RESPONSE OF THE LOSS-OPTIMAL CHIP AREA: A DIAMOND SWITCH WITH PARTLY IONISED ACCEPTORS

Question. A vertical unipolar switch has an acceptor-doped diamond drift layer in which only a fraction η of the acceptors supplies holes at zero field. How do the minimum loss, the best area and the heat flux respond in each of these cases?
(a) A deeper acceptor cuts η to a quarter, and the area is chosen anew.
(b) η falls as in (a), but the old area is kept.
(c) The blocking voltage is doubled.
(d) The device temperature rises from 300 K to 400 K.

Comment 1, on the premises.
V is both the off-state voltage and the breakdown voltage, I the rms current, f the switching frequency and A the chip area. The critical field Ec does not depend on doping. The drift layer supplies all the resistance, and the built-in voltage is set to zero. The acceptors, of density N, follow the switching: all are ionised in the depleted layer, a fraction η in the neutral one. Once per period the stored field energy is lost, and there is no other switching loss.

Comment 2, on the resistance.
At breakdown the field falls linearly from Ec to zero across the layer width W. Its area gives V = Ec W/2, and its slope gives qN/ε = Ec/W. Hence W = (2/Ec) V and N = ε Ec²/(2qV). In the on-state the hole density is ηN, so the resistance times area is

Rsp = W/(q μ η N) = 4V²/(ε η μ Ec³).

This is the fully ionised result with μ replaced by ημ.

Comment 3, on why η is missing from the switching energy.
The depleted layer contains the full charge N, whatever η is in the neutral layer. The stored energy per area is the integral of ε E²/2 over W:

Esp = ε Ec² W/6 = ε Ec V/3.

The factor 1/3 also follows from the charge. At fixed doping the charge per area grows with voltage v as ε Ec √(v/V), and the integral of v over this charge is one third of final charge times final voltage. A constant capacitance would give one half.

Comment 4, on the minimum.
The loss is P = I² Rsp/A + f A Esp. Setting dP/dA = 0 makes the two terms equal, which gives

Aopt = [2√3 I/(ε Ec²)] √(V/(η μ f)),
Pmin = (4I V^(3/2)/Ec) √(f/(3 η μ)),
Pmin/Aopt = 2f Esp = 2f ε Ec V/3.

The second derivative 2I² Rsp/A³ is positive, so this is a minimum.

Comment 5, on the three Huang figures.
At fixed I, V and f, a larger Ec √(ημ) means less loss, and a larger ε Ec² √(ημ) means a smaller chip. For one-dimensional heat flow through a chip of fixed thickness t and thermal conductivity κ, with the heat entering at the top face, the temperature rise is 2f ε Ec V t/(3κ). A larger κ/(ε Ec) therefore means a smaller rise. Incomplete ionisation lowers the first two figures by √η and leaves the third unchanged.

Comment 6, on the starting point.
The static dielectric constant of diamond is 5.7 (300 K, compiled value, Ioffe Institute). The model assumes Ec = 10 MV/cm, μ = 1000 cm²/(V s), η = 0.02 and κ = 2000 W/(m K). The operating conditions are V = 5 kV, I = 20 A and f = 10 kHz, with t = 0.3 mm. The model then has N = 3.15 × 10¹⁶ cm⁻³, Aopt = 21.7 mm², Pmin = 36.5 W, a heat flux of 168 W/cm² and a temperature rise across the chip of 0.252 K.

Comment 7, on change (a): fewer holes, new area.
Reasoning: the resistance rises and the switching energy per area stays. A larger chip shares the penalty between the two terms, so loss and area both grow, less than in proportion to the resistance. Their ratio cannot move, because it is 2f Esp.
Calculation: both scale as η^(−1/2). A quarter of η doubles them, to 73.0 W and 43.4 mm². The heat flux and the temperature rise across the chip are unchanged.

Comment 8, on change (b): fewer holes, old area.
Reasoning: the conduction term now bears the whole change, so the loss must exceed that of (a), and the unchanged area must carry all of it.
Calculation: at the old optimum each term was half the loss. Conduction becomes four times larger and switching stays, so the loss is (4 + 1)/2 = 5/2 of the old one, or 91.3 W. This is 5/4 of the new minimum. The heat flux and the temperature rise also grow by 5/2. The unchanged heat flux in (a) thus belongs to the re-chosen area.

The loss at η = 0.02 is compared with the loss at η = 0.005 as the chip area varies, with V = 5 kV, I = 20 A, f = 10 kHz, Ec = 10 MV/cm and μ = 1000 cm²/(V s) held fixed. At the old area the upper curve is still falling, at 91.3 W; it reaches its minimum of 73.0 W only at twice that area.

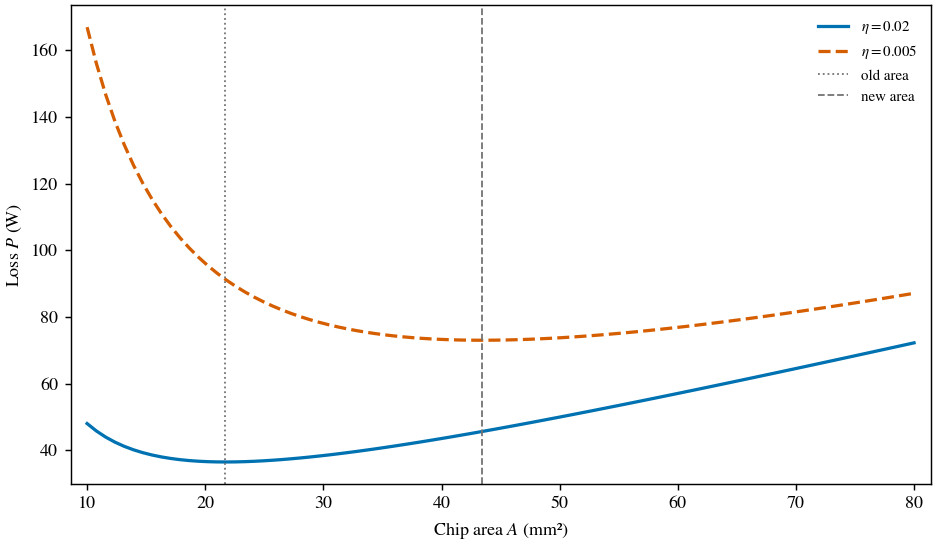

Comment 9, on change (c): doubled voltage.
Reasoning: at fixed η the loss would grow as V^(3/2). But N ∝ 1/V, so the redesigned layer is more lightly doped, and a lighter doping is more completely ionised. The loss must grow more slowly than V^(3/2).
Calculation: take one acceptor level, no compensation and nondegenerate holes. Mass action gives η²N/(1 − η) = K, with K fixed by temperature. With r = K/N,

η = [√(r² + 4r) − r]/2, d ln η/d ln r = (1 − η)/(2 − η).

Since r ∝ V,

d ln Pmin/d ln V = 3/2 − (1 − η)/[2(2 − η)].

This exponent runs from 5/4 for η → 0 to 3/2 for η = 1, so doubling V multiplies the loss by a factor between 2.38 and 2.83. In the model η rises to 0.0282, the loss grows by a factor of 2.38 and the area by 1.19. The heat flux doubles, since it contains V but not η. The figure Ec √(ημ) consequently depends on the voltage for which the layer is designed.

Comment 10, on change (d): a hotter device.
Reasoning: heating frees holes but lowers the mobility, so the sign depends on which effect is stronger. Let μ ∝ T^(−s) and, for a parabolic band, K ∝ T^(3/2) exp(−Ea/(kB T)), where Ea is the acceptor ionisation energy. With ε, Ec and N held fixed,

d ln(ημ)/d ln T = [(1 − η)/(2 − η)] [3/2 + Ea/(kB T)] − s.

For assumed values Ea = 0.35 eV and s = 1.5, this slope is 5.94 at 300 K. It is positive, so initial heating lowers the minimum loss.
Calculation: at 400 K, η is 0.127 and ημ has grown by a factor of 4.13. With the area chosen anew, loss and area are both multiplied by 0.492, and the heat flux is unchanged. A chip that keeps its 300 K area has its loss and heat flux multiplied by (1 + 1/4.13)/2 = 0.621.

Answer. (a) Loss and area double at unchanged heat flux. (b) Loss and heat flux rise by 5/2 at unchanged area. (c) Loss rises by 2.38, area by 1.19 and heat flux by 2. (d) Loss and area fall to 0.492 of their former values at unchanged heat flux.